# The Kleinman-Bylander force in Γ-only storage

A separable non-local pseudopotential adds the energy

$$E_{\rm NL}=\sum_{n\mathbf k}w_{\mathbf k}f_{n\mathbf k}\sum_p D_p\,|b_{n\mathbf k,p}|^2 .$$

Here $w_{\mathbf k}$ are the k-point weights with sum 1, $f_{n\mathbf k}$ is the occupation including spin, and $D_p$ is the real strength of projector $p$ on atom $I$ at $\mathbf R_I$. The sum over the other atoms is left out because their projectors don't depend on $\mathbf R_I$.

This tutorial derives the force that belongs to this energy and shows how half-stored coefficients can spoil it. The worked case is a model of H2O as a process-gas molecule in a periodic box.

## Conventions and the general force

Orbitals and projectors in a cell of volume $\Omega$ are expanded as

$$\psi_{n\mathbf k}(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf G}c_{n\mathbf k}(\mathbf G)e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},\qquad
\beta_p(\mathbf q)=\Omega^{-1/2}\int\beta_p(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}\,d\mathbf r .$$

The overlap of the orbital with the projector centred at $\mathbf R_I$ is then

$$b_{n\mathbf k,p}=\sum_{\mathbf G}\beta_p^*(\mathbf k+\mathbf G)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf R_I}\,c_{n\mathbf k}(\mathbf G).$$

The explicit derivative of the energy holds $c$, $f$ and $D$ fixed. Since $|b|^2=b^*b$, the product rule gives two complex-conjugate terms, and

$$\mathbf F_I=-2\,{\rm Re}\sum_{n\mathbf k}w_{\mathbf k}f_{n\mathbf k}\sum_pD_p\,b_{n\mathbf k,p}^*\frac{\partial b_{n\mathbf k,p}}{\partial\mathbf R_I}.$$

The derivative inserts $i(\mathbf k+\mathbf G)$ into the sum for $b$. Its $\mathbf k$ part contributes $b^*\,i\mathbf k\,b=i\mathbf k|b|^2$, which is imaginary and drops out of the real part. The factor $i\mathbf G$ therefore suffices.

This is the non-local part of the total force when the orbitals are converged, stationary and orthonormal in a plane-wave basis, with fixed occupations. Under these premises the response of $c$ to the displacement adds nothing to the first derivative of the total energy.

## What the half array holds

At Γ, $\mathbf k=0$. Take orbitals and projectors that are real in real space. Then

$$c(-\mathbf G)=c^*(\mathbf G),\qquad \beta_p(-\mathbf G)=\beta_p^*(\mathbf G).$$

For one band and one projector, write each term of the overlap as

$$t(\mathbf G)=\beta^*(\mathbf G)e^{i\mathbf G\cdot\mathbf R}c(\mathbf G),\qquad t(-\mathbf G)=t^*(\mathbf G).$$

In a cubic box of edge $L$, $\mathbf G=(2\pi/L)(m_1,m_2,m_3)$. The basis here holds all indices with $|m_i|\le M$. The transform grid has more than $2M$ points along each axis, so no occupied index lies on the Nyquist plane.

A real-to-complex transform stores $m_3\ge0$, with all values of $m_1$ and $m_2$. This array has two kinds of entry:

- For $m_3>0$, the partner $-\mathbf G$ is missing.
- For $m_3=0$, the partner is present in the same plane. The vector $\mathbf G=0$ is its own partner.

## The model molecule

The box edge is 10 Å and the index limit is $M=$ 20. The oxygen atom sits at $\mathbf R_O$, and the hydrogen atoms sit at $\mathbf R_O+(\pm d_x,0,d_z)$, with assumed distances $d_x=$ 0.8 Å and $d_z=$ 0.6 Å.

One doubly occupied orbital is built from three equal Gaussians $e^{-r^2/2a^2}$, with an assumed width $a=$ 0.5 Å. The two on hydrogen carry an assumed relative amplitude $\eta=$ 0.5. The oxygen atom has one projector $e^{-r^2/2s^2}$, with an assumed width $s=$ 0.4 Å and an assumed strength $D=$ 5 eV. Orbital and projector are each normalised to 1 in the box.

With the projector at $\mathbf R=\mathbf R_O$ and $\gamma^2=a^2+s^2$,

$$t(\mathbf G)=K e^{-\gamma^2G^2/2}\left[1+2\eta\cos(G_xd_x)e^{-iG_zd_z}\right].$$

The constant $K$ is the product of the two normalisation factors. The derivative moves the projector and leaves the orbital in place. The forces below are this explicit non-local term of the model, for the oxygen atom along $z$.

## Wrong attempt: the stored half is taken for the whole

**This derivation is wrong. Its result must not be used.**

"The coefficients at $-\mathbf G$ are conjugates of those at $\mathbf G$, so they carry no new information. The stored array therefore replaces the full list:

$$b_h=\sum_{\rm stored}t(\mathbf G),\qquad
\nabla b_h=\sum_{\rm stored}i\mathbf G\,t(\mathbf G).$$

The general force formula then gives

$$\mathbf F_h=-2fD\,{\rm Re}\left[b_h^*\nabla b_h\right].$$

With $f=2$, the oxygen atom feels $F_{h,z}=$ −0.618 eV/Å."

**Wrong answer:** −0.618 eV/Å.

## The symptom

Two checks expose the fault.

**The overlap is complex.** A real projector and a real orbital have a real overlap, because the integrand is real. The attempt gives ${\rm Im}\,b_h=$ −0.0809.

**The force disagrees with an independent energy.** Shift the projector by $\pm h$ along $z$, with $h=$ 0.001 Å, keep the orbital fixed, and compute $E=fDb^2$ from the full list of $\mathbf G$. The central difference is

$$-\frac{E(+h)-E(-h)}{2h}=\ \text{−4.57 eV/Å}.$$

The attempt misses this value.

The independence of the energy matters. If the energy routine uses the same half sum, it returns $E_h=fD|b_h|^2$. Its derivative is

$$-\nabla E_h=-2fD\,{\rm Re}[b_h^*\nabla b_h]=\mathbf F_h .$$

A finite difference of $E_h$ gives −0.618 eV/Å and so confirms the wrong force. Such a test proves that force and energy are consistent with each other. It doesn't prove that either contains the right overlap.

## The faulty line

The fault is the replacement

$$\sum_{\text{all }\mathbf G}t(\mathbf G)\;\longrightarrow\;\sum_{\rm stored}t(\mathbf G).$$

The missing coefficients carry no new information, but their terms still belong to the sum. Redundant data may be left out of memory, while its contribution must be rebuilt.

To see what the attempt computed, let $P$ be the sum of $t$ over the plane $m_3=0$, and let $Q=2\,{\rm Im}\,b_h$. The plane contains both members of each of its pairs, so $P$ is real. The full overlap is twice the real part of the stored sum, less the plane that this doubling counts once too often:

$$b=2\,{\rm Re}\,b_h-P .$$

Hence

$$b_h=\tfrac12\,(b+P+iQ).$$

The same relation holds for the gradients. Since $G_z=0$ throughout the plane, $\partial P/\partial z=0$, and

$$F_{h,z}=-\frac{fD}{2}\left[(b+P)\frac{\partial b}{\partial z}+Q\frac{\partial Q}{\partial z}\right].$$

The correct component is $-2fD\,b\,\partial b/\partial z$. The attempt therefore contains three errors: a prefactor that is too small by four, an extra plane term and a spurious product of imaginary parts. Multiplying the wrong force by four removes the first error and leaves the other two.

## Mended derivation

Start from the full sum and group it by pairs. For $m_3>0$, the stored term and its missing partner add to

$$t(\mathbf G)+t(-\mathbf G)=2\,{\rm Re}\,t(\mathbf G).$$

For the derivative, the partner has both the opposite vector and the conjugate term:

$$i\mathbf G\,t(\mathbf G)+i(-\mathbf G)\,t^*(\mathbf G)=2\,{\rm Re}[i\mathbf G\,t(\mathbf G)]=-2\mathbf G\,{\rm Im}\,t(\mathbf G).$$

In the plane $m_3=0$, both partners are stored, so each entry counts once. Both cases are covered by the weight

$$\omega(\mathbf G)=\begin{cases}1,&m_3=0\\2,&m_3>0.\end{cases}$$

The overlap and its gradient become

$$b_{n,p}=\sum_{\rm stored}\omega\,{\rm Re}\,t_{n,p}(\mathbf G),\qquad
\nabla b_{n,p}=-\sum_{\rm stored}\omega\,\mathbf G\,{\rm Im}\,t_{n,p}(\mathbf G).$$

Both are real, and with $w_{\mathbf k}=1$ at Γ the force is

$$\boxed{\mathbf F_I=-2\sum_nf_n\sum_pD_p\,b_{n,p}\,\nabla b_{n,p}}$$

For the model, $b=$ 0.828 and $\partial b/\partial z=$ 0.276 Å⁻¹. The mended force is

$$F_z=\ \text{−4.57 eV/Å}.$$

Its sign follows from the overlap. A step towards the hydrogen atoms raises $b$, and a positive $D$ turns a larger overlap into a higher energy. The non-local term therefore pushes the oxygen atom away from the hydrogen side.

### A check without plane waves

The same model can be evaluated with Gaussian integrals over all space. With $d^2=d_x^2+d_z^2$, the orbital normalisation is

$$N^{-2}=1+2\eta^2+4\eta e^{-d^2/4a^2}+2\eta^2e^{-d_x^2/a^2}.$$

The overlap and its derivative are

$$b=N\left(\frac{2as}{\gamma^2}\right)^{3/2}\left[1+2\eta e^{-d^2/2\gamma^2}\right],$$

$$\frac{\partial b}{\partial z}=N\left(\frac{2as}{\gamma^2}\right)^{3/2}\frac{2\eta d_z}{\gamma^2}e^{-d^2/2\gamma^2}.$$

They give $F_z=$ −4.57 eV/Å, in agreement with the weighted half sum. This calculation contains no list of $\mathbf G$, so it can't share a counting error with the plane-wave code.

## The opposite error: doubling too much

A hasty repair multiplies the whole stored array by two and keeps the real parts of the sums for $b$ and $\nabla b$. In the real-to-complex layout this counts $\mathbf G=0$ twice, together with every other entry of its plane. The overlap becomes $b+P$, while the $z$ derivative remains right. The relative force error along $z$ is therefore $P/b$.

For a component in the plane, the derivative gains the corresponding component of $\nabla P$. The general result of this repair is

$$\mathbf F_d=-2fD\,(b+P)(\nabla b+\nabla P).$$

Some codes compress the array further, to $\mathbf G=0$ and one member of each $\pm\mathbf G$ pair. The correct weights are then 1 for $\mathbf G=0$ and 2 for all other entries. Doubling this whole list and keeping the real parts of the sums adds one surplus term, $t(0)$, to $b$. It leaves every component of $\nabla b$ unchanged, because the factor $\mathbf G$ vanishes there. The relative force error is $t(0)/b$.

The weights belong to the storage layout. The rule "double everything except $\mathbf G=0$" is right for the compressed list and wrong for the real-to-complex array with its complete plane.

## Size of the error for the model H2O

| Treatment of the stored terms | $F_z$ (eV/Å) | Relative error (%) |
|---|---:|---:|
| Correct weights | −4.57 | 0 |
| Partners forgotten | −0.618 | −86.5 |
| Partners forgotten, force multiplied by 4 | −2.47 | −45.9 |
| Whole real-to-complex array doubled | −5.40 | 18.1 |
| Compressed list doubled, including $\mathbf G=0$ | −4.60 | 0.638 |

A negative relative error means that the magnitude is too small. Forgetting the partners changes the force by 3.95 eV/Å. These values belong to the model and its assumed parameters.

The box edge affects the two double-counting errors differently. When the Gaussian terms outside the index limit and the overlaps with periodic images are dropped, one full index sum is

$$\sum_m e^{-\gamma^2(2\pi m/L)^2/2}=\frac{L}{\gamma\sqrt{2\pi}} .$$

The plane term replaces one such sum by its $m=0$ entry, and $t(0)$ replaces all three. Therefore

$$\frac Pb=\frac{\gamma\sqrt{2\pi}}{L}\;\frac{1+2\eta e^{-d_x^2/2\gamma^2}}{1+2\eta e^{-d^2/2\gamma^2}},$$

$$\frac{t(0)}b=\left(\frac{\gamma\sqrt{2\pi}}{L}\right)^3\frac{1+2\eta}{1+2\eta e^{-d^2/2\gamma^2}}.$$

At fixed molecular geometry, doubling the box edge halves the first error and divides the second by eight. A counting error can thus look like a box-size effect. Comparing full and half storage in the same small box separates the two causes.

The scaling of the two double-counting errors with the box edge is plotted here on logarithmic axes, with the molecule, the Gaussian widths and $M=$ 20 held fixed. Both errors follow straight lines, and the one from the compressed list falls three times as steeply. At the model's box edge of 10 Å they are 18.1 % and 0.638 %.

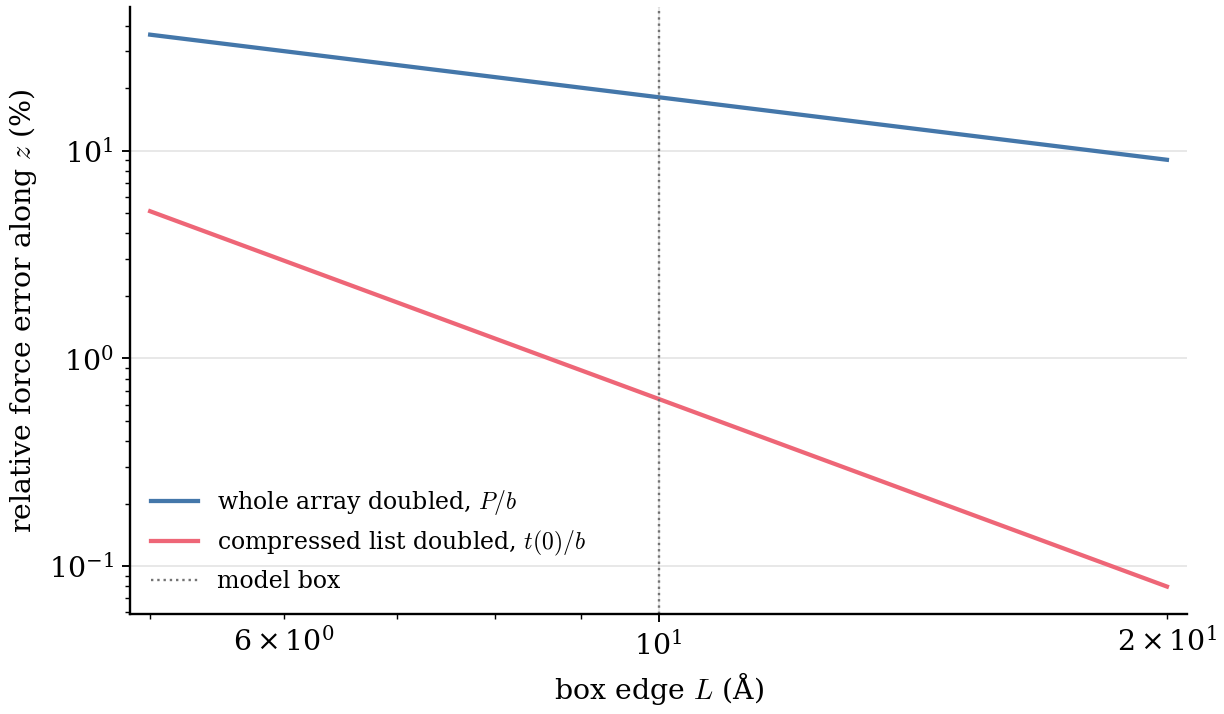

## Cost and order of operations

Let $N_{\rm proj}$ count the projectors on all atoms, $N_{\rm band}$ the occupied bands and $N_{\rm pw}$ the plane waves at one k-point. Each pair of band and projector needs one sum for $b$ and three for its gradient. Direct evaluation takes $4N_{\rm proj}N_{\rm band}N_{\rm pw}$ multiply-add steps, so the cost per k-point is

$$O(N_{\rm proj}N_{\rm band}N_{\rm pw}).$$

Half storage changes the prefactor and leaves this scaling intact. In the model, the array holds 35301 of 68921 coefficients.

A safe sequence for the Γ-only routine is:

1. Build $\omega$ from the storage layout.
2. For each projector, form $\omega\,\beta_p^*(\mathbf G)e^{i\mathbf G\cdot\mathbf R_I}$ once.
3. Multiply by the band coefficients and sum the real parts to obtain $b_{n,p}$.
4. Insert $i\mathbf G$ into the same product and sum the real parts to obtain $\nabla b_{n,p}$.
5. Contract with $-2f_nD_p$.

The weight enters each of the two sums once. It must not be applied again to their product in step 5, because $b\,\nabla b$ is a product of two completed sums.

Two tests cover the counting. First, compare $b_{n,p}$ with the full list or with a real-space integral. Then compare the force with a finite difference of the energy built from that verified overlap. The first test fixes the overlap, and the second fixes the sign and the factor of its derivative.